# Many-valley piezoresistance of n-type silicon

In n-type silicon a stress that splits the energies of the conduction-band valleys moves electrons between valleys whose mobility tensors are oriented differently. This appendix derives the resulting piezoresistance coefficients for an arbitrary small stress, then the response of a strained bar.

## 1. Conventions and premises

The axes 1, 2, 3 are the cube axes [100], [010], [001]. Tensile stress is positive. Stress components are written $X_1,X_2,X_3$ for the normal stresses and $X_4=X_{23}$, $X_5=X_{31}$, $X_6=X_{12}$ for the shear stresses. The strain tensor is $\varepsilon_{ij}$, so that $X_4$ produces $\varepsilon_{23}=s_{44}X_4/2$. The elastic compliances are $s_{11},s_{12},s_{44}$ and the stiffnesses are $C_{11},C_{12},C_{44}$.

The piezoresistance coefficients are defined by

$$\frac{\delta\rho_i}{\rho_0}=\sum_{j=1}^{6}\pi_{ij}X_j ,$$

where $\rho_1,\rho_2,\rho_3$ are the diagonal components of the resistivity tensor, $\rho_4=\rho_{23}$, $\rho_5=\rho_{31}$, $\rho_6=\rho_{12}$, and $\rho_0$ is the isotropic resistivity without stress.

The premises are these.

1. The electrons occupy six equivalent ellipsoidal valleys, two on each cube axis. A valley on axis $a$ has mobility $\mu_l$ along that axis and $\mu_t$ along the other two. The ratio is $r=\mu_t/\mu_l>1$.
2. Strain shifts the edge of a valley on axis $a$ by
$$\delta E_a=\Xi_d\,(\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33})+\Xi_u\,\varepsilon_{aa},$$
with $\Xi_d$ and $\Xi_u>0$ the dilatation and uniaxial deformation potentials. Both valleys of a pair shift equally.
3. Stress changes neither the effective masses nor the mobilities $\mu_l,\mu_t$, and these mobilities do not depend on the valley populations.
4. All valleys are in equilibrium at one temperature $T$ and one chemical potential $\zeta$. The electrons are nondegenerate, so Boltzmann statistics apply.
5. The donors are fully ionised and holes are left out. The coefficients $\pi_{ij}$ are evaluated at fixed electron concentration $n$. The change of $n$ through the volume of a strained bar enters separately in Section 7.
6. The crystal is linearly elastic.

## 2. Conductivity for given valley populations

Let $p_a$ be the fraction of electrons in the pair of valleys on axis $a$, with $p_1+p_2+p_3=1$. By premise 1 the mobility tensor of this pair is

$$\mu^{(a)}_{ij}=\mu_t\,\delta_{ij}-(\mu_t-\mu_l)\,\delta_{ia}\delta_{ja}.$$

The valleys conduct in parallel, so their contributions to the current add. With $e$ the elementary charge,

$$\sigma_{ij}=en\sum_a p_a\mu^{(a)}_{ij}
=en\left[\mu_t-(\mu_t-\mu_l)p_i\right]\delta_{ij}.$$

The tensor is diagonal for every set of populations. Without stress each pair holds one third of the electrons, and the conductivity is isotropic:

$$\sigma_0=\frac{en(\mu_l+2\mu_t)}{3}.$$

The inverse of a diagonal tensor is diagonal, with reciprocal entries. Division by $\rho_0=1/\sigma_0$ gives

$$\frac{\rho_{ii}}{\rho_0}=\frac{2r+1}{3\left[r-(r-1)p_i\right]}.$$

Now put $p_i=1/3+\delta p_i$. The denominator becomes $2r+1-3(r-1)\delta p_i$, and to first order

$$\frac{\delta\rho_{ii}}{\rho_0}=\frac{3(r-1)}{2r+1}\,\delta p_i. \tag{1}$$

The resistivity along an axis rises when electrons enter the valleys on that axis, because there they contribute the smaller mobility $\mu_l$.

## 3. Populations under strain

For nondegenerate electrons the concentration in pair $a$ is proportional to $\exp[(\zeta-E_0-\delta E_a)/k_BT]$, where $E_0$ is the unstrained edge. The prefactor is the same for all pairs because the masses are equal and unchanged. Division by the total concentration removes $\zeta$, $E_0$ and the dilatation term:

$$p_a=\frac{\exp(-\Xi_u\varepsilon_{aa}/k_BT)}{\sum_b\exp(-\Xi_u\varepsilon_{bb}/k_BT)}. \tag{2}$$

To first order in strain, the numerator is $1-\Xi_u\varepsilon_{aa}/k_BT$ and the denominator is $3-\Xi_u(\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33})/k_BT$. Therefore

$$\delta p_a=-\frac{\Xi_u}{3k_BT}\left[\varepsilon_{aa}-\frac{\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}}{3}\right]. \tag{3}$$

The three changes add to zero, as fixed $n$ requires.

## 4. From strain to stress

For a cubic crystal the normal strains are

$$\varepsilon_{ii}=s_{11}X_i+s_{12}(X_1+X_2+X_3-X_i)
=(s_{11}-s_{12})X_i+s_{12}(X_1+X_2+X_3).$$

Their sum is $(s_{11}+2s_{12})(X_1+X_2+X_3)$. Subtraction of one third of this sum gives

$$\varepsilon_{ii}-\frac{\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}}{3}
=(s_{11}-s_{12})\left[X_i-\frac{X_1+X_2+X_3}{3}\right]. \tag{4}$$

The compliance difference follows from a stress $(X,-X,0)$. It produces the strain $(\varepsilon,-\varepsilon,0)$ with $\varepsilon=(s_{11}-s_{12})X$, while the stiffnesses give $X=(C_{11}-C_{12})\varepsilon$. Hence

$$s_{11}-s_{12}=\frac{1}{C_{11}-C_{12}}. \tag{5}$$

Mechanical stability requires $C_{11}>C_{12}$, so this difference is positive.

## 5. The piezoresistance coefficients

Insertion of (3) and (4) into (1) yields, for $i,j=1,2,3$,

$$\pi_{ij}=-\frac{\Xi_u(s_{11}-s_{12})}{k_BT}\,\frac{r-1}{2r+1}\left(\delta_{ij}-\frac13\right).$$

The longitudinal and transverse coefficients are therefore

$$\boxed{\pi_{11}=-\frac23\,\frac{\Xi_u(s_{11}-s_{12})}{k_BT}\,\frac{r-1}{2r+1},\qquad \pi_{12}=-\frac{\pi_{11}}{2}.}$$

A shear stress $X_4$ produces the strain $\varepsilon_{23}$ and no normal strain. By premise 2 no valley shifts, so by (2) the populations stay equal. The conductivity tensor keeps its unstressed form and $\rho_{23}$ remains zero. The same holds for $X_5$ and $X_6$, and so

$$\boxed{\pi_{44}=0.}$$

The sign of $\pi_{11}$ follows from the valley shifts. Tension along [100] raises the pair on axis 1 relative to the other two pairs. Electrons leave it for valleys whose mobility along axis 1 is $\mu_t>\mu_l$, and the resistivity along axis 1 falls. Under hydrostatic stress all pairs shift equally, which is expressed by $\pi_{11}+2\pi_{12}=0$.

For a gauge along a unit vector $\mathbf n$ with uniaxial stress $X$ along the same direction, the normal stresses on the cube axes are $X_i=Xn_i^2$. The coefficients give

$$\frac{\delta\rho_{ii}}{\rho_0}=\frac32\,\pi_{11}X\left(n_i^2-\frac13\right).$$

The resistivity for current and field component along $\mathbf n$ is $\sum_i n_i^2\rho_{ii}$, since the off-diagonal components vanish. The longitudinal coefficient is thus

$$\pi_L(\mathbf n)=\frac32\,\pi_{11}\left(n_1^4+n_2^4+n_3^4-\frac13\right). \tag{6}$$

It equals $\pi_{11}$ along [100], $\pi_{11}/4$ along [110] and zero along [111]. Because $n_1^4+n_2^4+n_3^4$ lies between $1/3$ and 1 for a unit vector, the magnitude is largest along a cube axis.

## 6. The small-stress condition

For uniaxial stress $X$ along [100], define the valley splitting in units of the thermal energy,

$$\Theta=\frac{\Xi_u(s_{11}-s_{12})X}{k_BT}.$$

Equation (2) gives $p_1=1/(1+2e^{\Theta})$. Insertion into the resistivity of Section 2 yields, without an expansion in $\Theta$,

$$\frac{\rho_{11}}{\rho_0}=\frac{2r+1}{3}\,\frac{1+2e^{\Theta}}{1+2re^{\Theta}}. \tag{7}$$

Its expansion to second order is

$$\frac{\rho_{11}}{\rho_0}=1-\frac{2(r-1)}{3(2r+1)}\,\Theta+\frac{(r-1)(2r-1)}{3(2r+1)^2}\,\Theta^2+\dots$$

The linear term is $\pi_{11}X$. The ratio of the quadratic to the linear term has magnitude

$$\frac{2r-1}{2(2r+1)}\,|\Theta|<\frac{|\Theta|}{2}.$$

Small stress therefore means $|\Theta|\ll1$: the valley splitting must be small compared with $k_BT$. For large tension (7) tends to $(2r+1)/(3r)$, the value reached when the pair on axis 1 is empty.

## 7. Resistance of a strained bar

Consider a uniform bar along [100] with length $L$, cross-section $A$ and a conserved number $N$ of electrons. Its concentration is $n=N/(AL)$. With $\bar\mu$ the population-weighted mobility along the bar,

$$R=\frac{L}{A\,e n\bar\mu}=\frac{L^2}{eN\bar\mu}.$$

The cross-section cancels. The length contributes $2\varepsilon_{11}=2s_{11}X$ to the relative change, and electron transfer changes $1/\bar\mu$ by the relative amount $\pi_{11}X$. To first order,

$$\frac{\Delta R}{R_0}=(\pi_{11}+2s_{11})X,\qquad
G=\frac{\Delta R}{R_0\,\varepsilon_{11}}=2+\frac{\pi_{11}}{s_{11}}, \tag{8}$$

where $G$ is the gauge factor.

The compliance $s_{11}$ follows from uniaxial stress along axis 1. Zero lateral stress requires $C_{12}\varepsilon_{11}+(C_{11}+C_{12})\varepsilon_{22}=0$, with $\varepsilon_{33}=\varepsilon_{22}$. Substitution into $X=C_{11}\varepsilon_{11}+2C_{12}\varepsilon_{22}$ gives

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}. \tag{9}$$

## 8. Numerical illustration: an arsenic-doped gauge

Take a silicon bar along [100] at 400 K, with an arsenic concentration of 10¹⁶ cm$^{-3}$ and a tensile stress of 20 MPa. The stiffnesses are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). Their temperature is not stated, and the model assumes that they apply at the gauge temperature. The remaining parameters are assumed: $\Xi_u=$ 9 eV, $r=$ 5, and a density-of-states mass per valley $m_d=$ 0.32 $m_e$, where $m_e$ is the free-electron mass. The results below are those of this model.

**Nondegeneracy.** Six valleys with two spin states each have the effective density of states

$$N_c=12\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2},$$

which equals 4.20 × 10¹⁹ cm$^{-3}$. With full ionisation, the Boltzmann occupation at the unstressed valley edge is $n/N_c=$ 2.38 × 10⁻⁴. For equal chemical potential, the Boltzmann occupation $f_B$ and the Fermi occupation $f_F$ obey $f_B/f_F=1+f_B$. Their relative difference in the unstressed bar is thus at most $n/N_c$.

**Elastic response.** Equations (5) and (9) give $s_{11}-s_{12}=$ 0.00983 GPa$^{-1}$ and $s_{11}=$ 0.00769 GPa$^{-1}$. The axial strain is 0.0154 %.

**Electron transfer.** The splitting parameter is $\Theta=$ 0.0513. The pair on the stress axis holds 32.2 % of the electrons, and each of the other pairs holds 33.9 %.

**Coefficients and resistance.** The boxed results and (8) give the following values.

| Quantity | Value |
|---|---|
| $\pi_{11}$ | −0.622 GPa$^{-1}$ |
| $\pi_{12}$ | 0.311 GPa$^{-1}$ |
| $\pi_{44}$ | 0 |
| $\pi_{11}X$ | −1.24 % |
| $\rho_{11}/\rho_0-1$ from (7) | −1.22 % |
| $\Delta R/R_0$ | −1.21 % |
| Gauge factor $G$ | −78.9 |

The linear resistivity change differs from that of (7) by 2.1 % of its own magnitude, which confirms the small-stress condition for this load. The resistance of the model gauge falls under tension, with electron transfer outweighing the positive contribution of the length.

The plot below shows the resistivity change along the bar against the stress $X$, from (7) and from the linear term $\pi_{11}X$, at 400 K with $\Xi_u=$ 9 eV, $r=$ 5 and the stiffnesses given above. The two curves touch at zero stress, and (7) lies above the straight line on both sides. Under tension the fall in resistivity flattens towards the limit of an empty pair on axis 1, which the linear term eventually crosses, while under compression the resistivity rises faster than linearly over the range shown.

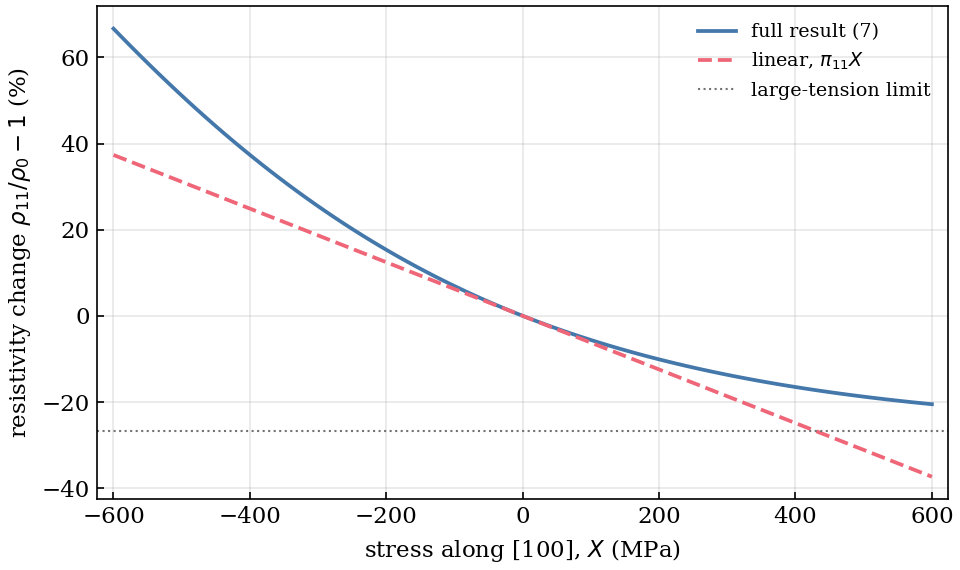

